# A Gaussian pointer: from weak reading to projective measurement

A measuring device can be modelled as one coordinate that is pushed by an amount set by the measured observable. If the coordinate starts in a Gaussian state, every step of the measurement has a closed form: the reading statistics, the state after a reading, and the coherence left when the reading is discarded. This tutorial derives these forms and applies them to a laser beam whose two polarisations walk apart in a birefringent crystal.

## 1. Premises and conventions

**System.** The system has a finite-dimensional state space and a density matrix $\rho$. The measured observable is

$$A=\sum_a a\,\Pi_a ,$$

where the eigenvalues $a$ are distinct, real and dimensionless. The projectors obey $\Pi_a\Pi_{a'}=\delta_{aa'}\Pi_a$ and $\sum_a\Pi_a=1$. A projector may have rank above 1, so degenerate levels are included.

**Pointer.** The pointer has position $x$ and momentum $p$ with $[x,p]=i\hbar$. It starts uncorrelated with the system, in the pure state

$$\phi(x)=(2\pi\sigma^2)^{-1/4}\exp\!\left(-\frac{x^2}{4\sigma^2}\right).$$

The probability density is $\phi^2$, a normal density with mean 0 and variance $\sigma^2$. The spread $\sigma$ therefore belongs to the probability density, not to the amplitude.

**Coupling.** During the interaction the Hamiltonian is $H(t)=\kappa(t)\,A\,p$, and the free evolution of system and pointer is left out. Since $H(t)$ commutes with itself at different times, no time ordering is needed, and

$$U=\exp\!\left(-\frac{i}{\hbar}\int H\,dt\right)=\exp\!\left(-\frac{i}{\hbar}\,g\,A\,p\right),\qquad g=\int\kappa(t)\,dt .$$

Here $g$ is a length, taken positive.

## 2. The coupling shifts the pointer

Orthogonality of the projectors gives $A^n=\sum_a a^n\Pi_a$. Inserting this in the power series of the exponential yields

$$U=\sum_a \Pi_a\otimes e^{-i g a p/\hbar}.$$

To see what each exponential does, write the pointer state in momentum space:

$$\phi(x)=\frac{1}{\sqrt{2\pi\hbar}}\int\tilde\phi(p)\,e^{ipx/\hbar}\,dp .$$

The operator $e^{-i b p/\hbar}$ multiplies $\tilde\phi(p)$ by the same phase, so

$$\langle x|e^{-i b p/\hbar}|\phi\rangle=\frac{1}{\sqrt{2\pi\hbar}}\int\tilde\phi(p)\,e^{ip(x-b)/\hbar}\,dp=\phi(x-b).$$

With $b=ga$, a system in eigenspace $a$ moves the pointer by $+ga$.

## 3. The measurement operator

If the pointer is found at $x$, the system is acted on by the partial matrix element

$$M(x)=\langle x|U|\phi\rangle=\sum_a\phi(x-ga)\,\Pi_a .$$

By the spectral definition of a function of $A$, this is

$$\boxed{M(x)=(2\pi\sigma^2)^{-1/4}\exp\!\left[-\frac{(x-gA)^2}{4\sigma^2}\right]}$$

The operator is Hermitian, and its square integrates to the identity:

$$\int M(x)^\dagger M(x)\,dx=\sum_a\Pi_a\int\phi(x-ga)^2\,dx=\sum_a\Pi_a=1 .$$

This makes the total probability of all readings equal to 1 for every $\rho$.

### Reading statistics

Let $q_a=\mathrm{Tr}(\Pi_a\rho)$. The probability density of the reading is

$$f(x)=\mathrm{Tr}\big[M(x)\rho M(x)^\dagger\big]=\sum_a q_a\,\phi(x-ga)^2 .$$

Each term is a normal density with mean $ga$ and variance $\sigma^2$. Its second moment is $\sigma^2+g^2a^2$. Summing with the weights $q_a$ gives

$$\langle x\rangle=g\langle A\rangle,\qquad \mathrm{Var}(x)=\sigma^2+g^2\langle A^2\rangle-g^2\langle A\rangle^2=\sigma^2+g^2\,\mathrm{Var}(A).$$

The pointer's own spread and the spread of the observable add as variances.

### State after a recorded reading

The state conditional on $x$ is $M(x)\rho M(x)^\dagger/f(x)$. A pure input $|\psi\rangle$ becomes $M(x)|\psi\rangle/\sqrt{f(x)}$, which is again pure.

Take two nondegenerate eigenvalues, 0 and 1, and $|\psi\rangle=c_0|0\rangle+c_1|1\rangle$ with $c_0\neq0$. The amplitude ratio changes as

$$\frac{c_1}{c_0}\;\longrightarrow\;\frac{c_1}{c_0}\,\frac{\phi(x-g)}{\phi(x)}=\frac{c_1}{c_0}\exp\!\left(\frac{2gx-g^2}{4\sigma^2}\right).$$

A reading above $g/2$ shifts weight towards eigenvalue 1, and a reading below $g/2$ shifts it towards 0. At $x=g/2$ the factor is 1 and the state is unchanged. Each recorded reading thus keeps a pure state pure. Mixing appears when the readings are discarded.

## 4. Discarding the reading

If nobody reads the pointer, the system state is the partial trace over the pointer. Taken in the position basis, this trace is

$$\rho'=\int M(x)\,\rho\,M(x)^\dagger\,dx=\sum_{a,a'}D(a,a')\,\Pi_a\rho\,\Pi_{a'},$$

$$D(a,a')=\int\phi(x-ga)\,\phi(x-ga')\,dx .$$

The factor $D$ is the overlap of two displaced pointer states. To evaluate it, define the midpoint $m=g(a+a')/2$ and the separation $d=g(a-a')$. Then $x-ga=(x-m)-d/2$ and $x-ga'=(x-m)+d/2$. Adding the squares cancels the cross terms:

$$(x-ga)^2+(x-ga')^2=2(x-m)^2+\frac{d^2}{2}.$$

Dividing by $4\sigma^2$ and substituting in the integrand gives

$$D(a,a')=e^{-d^2/(8\sigma^2)}\int\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-(x-m)^2/(2\sigma^2)}\,dx .$$

The remaining integral is that of a normal density and equals 1. Hence

$$\boxed{D(a,a')=\exp\!\left[-\frac{g^2(a-a')^2}{8\sigma^2}\right]}$$

For $a=a'$ the factor is 1. The probabilities $q_a$ are therefore unchanged, and so are coherences inside a degenerate eigenspace. Coherences between different eigenvalues shrink.

### The same factor from momentum kicks

The trace can also be taken in the momentum basis. At fixed $p$, the system undergoes the unitary $e^{-igpA/\hbar}$, which multiplies the block $\Pi_a\rho\Pi_{a'}$ by $e^{-ig(a-a')p/\hbar}$. The coherence factor is the average of this phase over the pointer's momentum density.

The Fourier transform of the Gaussian $\phi$ gives

$$|\tilde\phi(p)|^2=\frac{1}{\sqrt{2\pi\sigma_p^2}}\exp\!\left(-\frac{p^2}{2\sigma_p^2}\right),\qquad \sigma_p=\frac{\hbar}{2\sigma}.$$

The average of $e^{-isp}$ over a normal density with mean 0 and variance $\sigma_p^2$ is $e^{-s^2\sigma_p^2/2}$. With $s=g(a-a')/\hbar$,

$$D(a,a')=\exp\!\left[-\frac{g^2(a-a')^2\sigma_p^2}{2\hbar^2}\right]=\exp\!\left[-\frac{g^2(a-a')^2}{8\sigma^2}\right].$$

The two pictures agree. A pointer that is sharp in position is broad in momentum, and this momentum spread randomises the relative phase.

## 5. When the measurement becomes projective

Let $A$ have at least two distinct eigenvalues, and let $\delta$ be the smallest distance between them. We show that the condition

$$g\,|a-a'|\gg\sigma\quad\text{for every pair } a\neq a',$$

that is, $g\delta/\sigma\to\infty$, is both sufficient and necessary for the projective limit.

**Unread state.** Each factor with $a\neq a'$ obeys $D(a,a')\le e^{-g^2\delta^2/(8\sigma^2)}$, which tends to 0. Therefore

$$\rho'\;\longrightarrow\;\sum_a\Pi_a\,\rho\,\Pi_a .$$

**Read state.** Assign the result $b$ when $x$ lies in the bin $B_b$, defined by $|x-gb|<g\delta/2$. The bins do not overlap, because their centres are at least $g\delta$ apart. The unnormalised state for result $b$ is

$$\int_{B_b}M\rho M^\dagger dx=\sum_{a,a'}F_b(a,a')\,\Pi_a\rho\,\Pi_{a'},\qquad F_b(a,a')=\int_{B_b}\phi(x-ga)\,\phi(x-ga')\,dx .$$

The diagonal entry $F_b(a,a)$ is the probability that a system in eigenspace $a$ gives a reading in $B_b$. For $a=b$, integration of the normal density gives

$$F_b(b,b)=\mathrm{erf}\!\left(\frac{g\delta}{2\sqrt2\,\sigma}\right)\longrightarrow 1 .$$

For $a\neq b$ the bin $B_b$ lies outside $B_a$, so $F_b(a,a)\le1-F_a(a,a)\to0$. The Cauchy–Schwarz inequality controls the other entries:

$$F_b(a,a')^2\le F_b(a,a)\,F_b(a',a').$$

Every entry except $F_b(b,b)$ thus tends to 0, and the unnormalised state tends to $\Pi_b\rho\Pi_b$. Its trace is the probability $q_b$. Readings outside all bins have total probability at most $1-\mathrm{erf}[g\delta/(2\sqrt2\sigma)]$, which tends to 0.

**Necessity.** Suppose that for one pair $g|a-a'|/\sigma$ stays below a fixed number $C$. Then $D(a,a')\ge e^{-C^2/8}>0$. A coherence between these eigenspaces keeps at least this fraction, and the operation does not become projective.

### Reading error and coherence

For eigenvalues 0 and 1, assign the result 1 when $x>g/2$ and the result 0 otherwise. A system in eigenspace 0 is then misread with probability

$$\varepsilon=\int_{g/2}^{\infty}\phi(x)^2\,dx=\frac12\,\mathrm{erfc}\!\left(\frac{g}{2\sqrt2\,\sigma}\right).$$

Reflection about $x=g/2$ gives the same error for eigenspace 1. Write $V=D(0,1)=e^{-g^2/(8\sigma^2)}$. Then $g/(2\sqrt2\,\sigma)=\sqrt{\ln(1/V)}$, and

$$\varepsilon=\frac12\,\mathrm{erfc}\!\left(\sqrt{\ln\frac1V}\right).$$

The coupling and the spread have dropped out. With a Gaussian pointer and this threshold, a lower reading error comes with a lower remaining coherence.

## 6. Polarisation walk-off as a pointer measurement

Consider a monochromatic, paraxial laser beam at normal incidence on a plane-parallel plate. The plate is a model uniaxial crystal that stands in for calcite. The system is the polarisation of a photon, with ordinary state $|o\rangle$ and extraordinary state $|e\rangle$. The pointer is the photon's transverse position $x$ in the walk-off direction. The profile in the other transverse direction factors out.

The model uses these premises:

- The plate is lossless, and its two eigenpolarisations do not depend on the transverse wavenumber $k=p/\hbar$.
- The longitudinal wavenumbers are kept to first order in $k$, which leaves out diffraction inside the plate.
- The amplitude at the entrance face is a real Gaussian.

To first order, with walk-off angle $\theta$,

$$k_{z,o}(k)=k_o,\qquad k_{z,e}(k)=k_e-k\tan\theta .$$

Propagation through thickness $L$ multiplies each component by $e^{ik_zL}$. The extraordinary component therefore acquires

$$e^{ik_eL}\,e^{-ikL\tan\theta}=e^{ik_eL}\,e^{-ipL\tan\theta/\hbar}.$$

By Section 2, the second factor is a displacement by $L\tan\theta$. A retarder behind the plate is set to cancel the relative phase $(k_e-k_o)L$ without displacing the beam. Up to a common phase, plate and retarder together perform

$$U=\exp\!\left(-\frac{i}{\hbar}\,g\,A\,p\right),\qquad A=|e\rangle\langle e|,\qquad g=L\tan\theta .$$

The eigenvalues are 0 for $|o\rangle$ and 1 for $|e\rangle$.

**Beam radius.** Let $w$ be the radius in the intensity profile $\exp(-2x^2/w^2)$. Comparison with $\phi^2\propto\exp[-x^2/(2\sigma^2)]$ gives $\sigma=w/2$. The coherence factor becomes

$$V=\exp\!\left(-\frac{L^2\tan^2\theta}{2w^2}\right).$$

**What a detector sees.** Let the input be $(|o\rangle+|e\rangle)/\sqrt2$. If a detector collects the whole beam without resolving $x$, the polarisation matrix in the basis $|o\rangle,|e\rangle$ is

$$\rho'=\frac12\begin{pmatrix}1&V\\V&1\end{pmatrix}.$$

Its eigenvalues are $(1\pm V)/2$. The degree of polarisation is their difference, $V$. An ideal analyser crossed with the input polarisation passes the fraction

$$T_\perp=\frac{1-V}{2}.$$

A position-resolving detector with its threshold at $g/2$ instead identifies the polarisation, with error $\varepsilon$.

## 7. Numerical illustration

The model plate has an assumed walk-off slope $\tan\theta=$ 0.1. The beam radius is $w=$ 0.5 mm, so $\sigma=$ 0.250 mm. Three plate thicknesses give the following values.

| $L$ (mm) | $g$ (mm) | $g/\sigma$ | $V$ | $T_\perp$ | $\varepsilon$ |
|---|---|---|---|---|---|
| 1 | 0.100 | 0.400 | 0.980 | 0.00990 | 0.421 |
| 5 | 0.500 | 2 | 0.607 | 0.197 | 0.159 |
| 20 | 2 | 8 | 3.35 × 10⁻⁴ | 0.500 | 3.17 × 10⁻⁵ |

The thinnest plate keeps more than nine tenths of the coherence, and the position reading misidentifies more than a third of the photons. In the thickest plate, both the remaining coherence and the reading error are below one thousandth.

Coherence factor $V$ and reading error $\varepsilon$ are plotted against the plate thickness $L$, with the beam radius fixed at $w=$ 0.5 mm and the walk-off slope at $\tan\theta=$ 0.1. Both fall steadily as the plate gets thicker, $V$ from 1 and $\varepsilon$ from 1/2, and both approach zero towards the thick end.

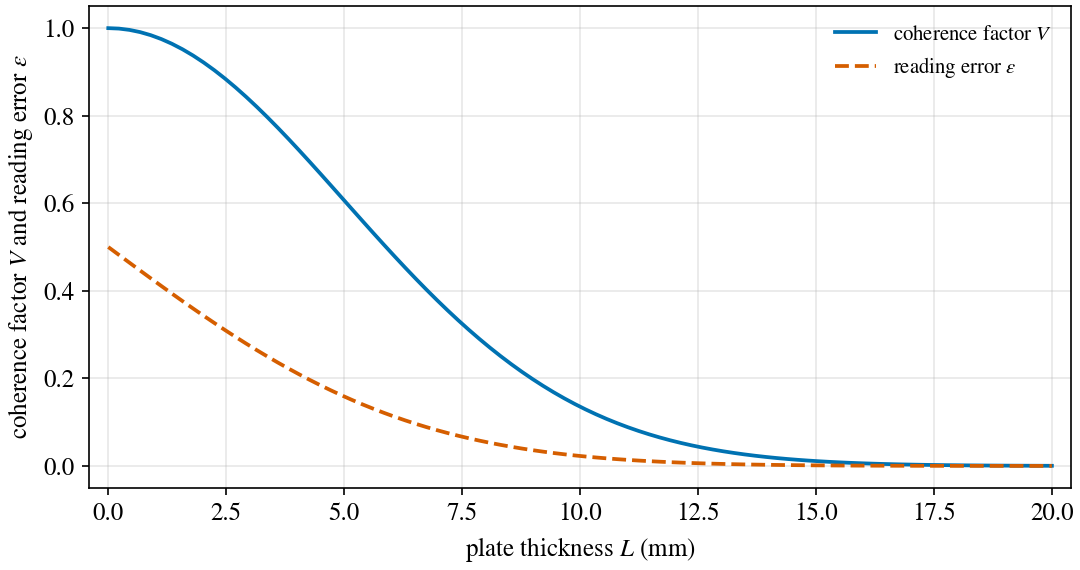

The formula for $V$ can be inverted to find the thickness that leaves a chosen coherence $V_*$:

$$L_*=\frac{w}{\tan\theta}\sqrt{2\ln\frac{1}{V_*}} .$$

For $V_*=$ 0.01 the model gives $L_*=$ 15.2 mm. These results rest on the assumed walk-off slope and belong to the model plate.